## Holding back the drag: how the curtain pressure responds to changes

### The balance under a separating bar

In a rotary spatial reactor for atomic layer deposition, the substrate passes beneath a stationary bar that separates two gas zones. Consider the strip of gap at the outer radius $R$ of the susceptor. The gap has height $h$ and length $w$ along the motion. Let $x$ point along the motion, from the upstream edge of the bar at $x=0$ to the downstream edge at $x=w$. Let $y$ run from the substrate at $y=0$ to the bar at $y=h$. The substrate speed is $U=2\pi R n$, with $n$ the number of revolutions per unit time.

The premises are steady laminar flow of a gas with uniform density and viscosity $\mu$, no slip at either wall, negligible fluid inertia, no radial flow, and $h\ll w\ll R$, so that the strip can be treated as straight. The momentum balance and its boundary conditions are

$$\mu\frac{d^2u}{dy^2}=\frac{dp}{dx},\qquad u(0)=U,\qquad u(h)=0 .$$

Integrating twice gives

$$u(y)=U\left(1-\frac{y}{h}\right)-\frac{1}{2\mu}\frac{dp}{dx}\,y(h-y).$$

The volume carried per radial width and time is therefore

$$q=\int_0^h u\,dy=\frac{Uh}{2}-\frac{h^3}{12\mu}\frac{dp}{dx}.$$

The first term is the viscous drag by the substrate, and the second is the flow driven by pressure. Define $\Delta p=p(w)-p(0)$. In a uniform gap $dp/dx=\Delta p/w$, and $q=0$ requires

$$\boxed{\Delta p^*=\frac{6\mu Uw}{h^2}}$$

The positive sign means that the downstream side must have the higher pressure.

Zero net flow does not mean that the gas is at rest. At balance the profile is

$$u(y)=U\left(1-\frac{y}{h}\right)\left(1-\frac{3y}{h}\right).$$

The lowest third of the gap moves forward and carries $4Uh/27$ per width and time; the upper two thirds return the same volume. A precursor whose concentration $c$ varies with $y$ can thus have a nonzero convective flux $\int_0^h c\,u\,dy$ even though $q=0$.

### Question

A susceptor turns at 300 revolutions per minute under an N₂ purge. The model assumes an outer radius of 0.3 m, a gap of 0.2 mm, a bar length of 10 mm, a gas temperature of 400 K and a purge-gas viscosity of 2.2 × 10⁻⁵ Pa s. These give $U=$ 9.42 m/s and a reference curtain pressure $\Delta p_0^*=$ 311 Pa.

One condition is now changed at a time, starting from this reference state:

1. The rotation rate rises to 360 revolutions per minute.
2. The gap widens to 0.25 mm.
3. The gas temperature rises to 500 K.
4. The bar tilts along the direction of motion, with its mean gap unchanged. The gap at one edge is smaller than the mean by the fraction $\delta=$ 0.3, and at the other edge larger by the same fraction.

Predict the sign and size of the change in $\Delta p^*$. For the first three changes, also find the net flow if the curtain pressure stays at its old value $\Delta p_0^*$.

### Prediction by reasoning

**Faster rotation.** Drag is proportional to $U$, while the flow produced by a given pressure difference does not depend on $U$. The required pressure must rise by the same factor as the rotation rate. With the old pressure, drag wins and the net flow is forward.

**Wider gap.** Two effects compete. The drag flow grows as $h$, which alone would call for more pressure. The flow produced by a given pressure difference grows as $h^3$, which calls for less. The second effect wins, leaving $\Delta p^*\propto h^{-2}$. The required pressure falls, and the old pressure drives a net flow backward. For small changes, the relative fall is twice the relative increase in gap. Since $h^{-2}$ is convex, this linear rule overestimates the fall for a finite widening.

**Hotter gas.** Temperature enters through the viscosity. In a dilute gas, kinetic theory gives $\mu\propto nm\bar v\lambda$, where in this expression $n$ is the number density, $m$ the molecular mass, $\bar v$ the mean speed and $\lambda$ the mean free path. Because $\lambda\propto 1/(n\sigma)$ for a collision cross section $\sigma$, the density cancels and $\mu\propto m\bar v/\sigma$. With constant $\sigma$, the viscosity rises as $T^{1/2}$; a cross section that falls with temperature makes the rise steeper. The model uses $\mu\propto T^s$ with an assumed exponent $s=$ 0.7. The required pressure therefore rises, but by a smaller fraction than the temperature, because $0<s<1$. The old pressure leaves a forward flow.

**Tilted bar.** At zero net flow the local pressure gradient is proportional to $1/h^2$. The narrow part adds more to the pressure difference than the wide part removes, so $\Delta p^*$ rises. Reversing the tilt exchanges the two ends without changing the sum. The response is therefore even in $\delta$, and its leading term is of order $\delta^2$.

### Prediction by calculation

For a uniform gap, the ratio of the new requirement to the old one is

$$r=\frac{\Delta p^*}{\Delta p_0^*}=\frac{\mu}{\mu_0}\,\frac{U}{U_0}\,\frac{w}{w_0}\left(\frac{h_0}{h}\right)^2 ,$$

where the subscript 0 marks the reference state. If the pressure difference stays at $\Delta p_0^*$, substitution into the flow equation gives

$$q=\frac{Uh}{2}\left(1-\frac{1}{r}\right),$$

with $U$ and $h$ taken after the change. Thus $r>1$ means forward flow and $r<1$ means backward flow.

**Faster rotation.** Here $r=U/U_0=$ 1.20. The requirement rises by 20% to 373 Pa. At the old pressure, the forward flow is 188 mm²/s, expressed as volume per width and time.

**Wider gap.** Here $r=(h_0/h)^2=$ 0.640. The requirement falls by 36% to 199 Pa, whereas the linear rule would give a fall of 50%. At the old pressure, the backward flow is 663 mm²/s.

**Hotter gas.** Here $r=(T/T_0)^s=$ 1.17. The requirement rises by 16.9% to 364 Pa, compared with a temperature rise of 25%. At the old pressure, the forward flow is 136 mm²/s.

**Tilted bar.** Write the local gap as $h(x)=h_0[1+\delta(2x/w-1)]$. Its slope, $2\delta h_0/w=$ 0.0120, is small, so the flow equation is applied locally. Setting $q=0$ at every $x$ and integrating gives

$$\Delta p^*=6\mu U\int_0^w\frac{dx}{h(x)^2}
=\frac{6\mu Uw}{h_0^2}\,\frac{1}{1-\delta^2}.$$

Hence $r=1/(1-\delta^2)=$ 1.10. The requirement rises by 9.89% to 342 Pa. The leading term $\delta^2$ alone gives 9%.

| Change | Sign of change in $\Delta p^*$ | Ratio $r$ | New $\Delta p^*$ (Pa) |
|---|---:|---:|---:|
| Faster rotation | + | 1.20 | 373 |
| Wider gap | − | 0.640 | 199 |
| Hotter gas | + | 1.17 | 364 |
| Tilted bar | + | 1.10 | 342 |

The signs agree with the reasoning. The wider gap also shows why a larger drag flow need not require a larger curtain pressure: the pressure-driven return flow grows with a higher power of the gap.

The plot below shows the ratio $r$ when one condition at a time departs from the reference state and the others are held fixed, with $s=$ 0.7 for the temperature curve. The gap curve is the steepest at the reference point and the only one that falls as its variable increases there. The tilt curve starts out flat and rises equally for either sign of $\delta$.

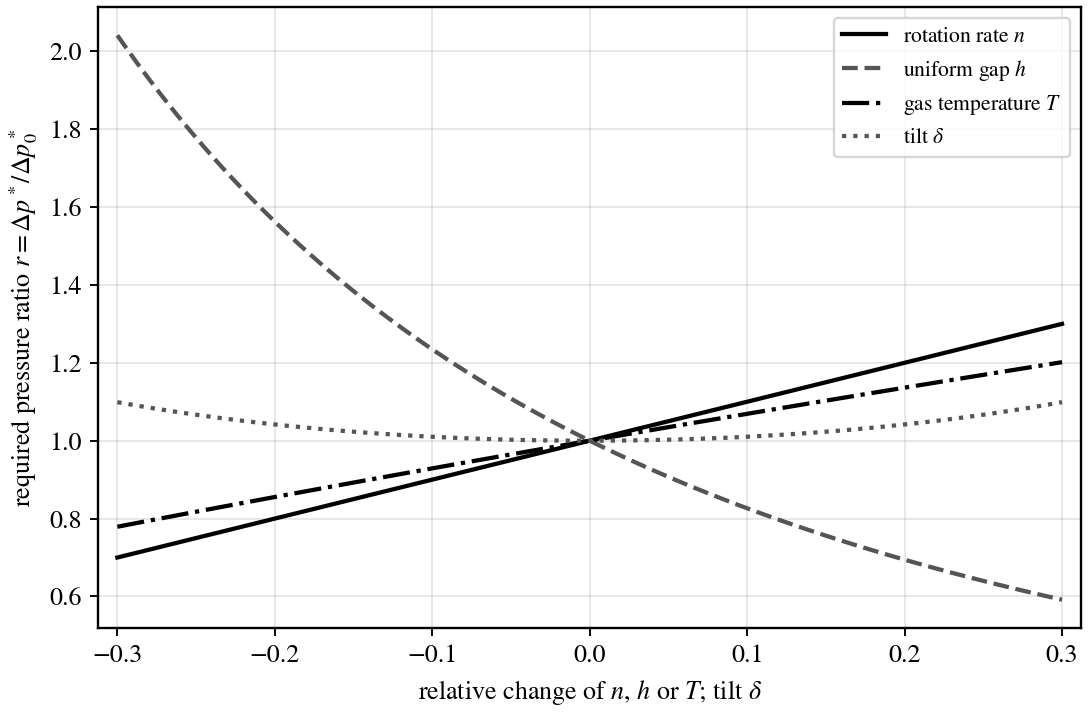

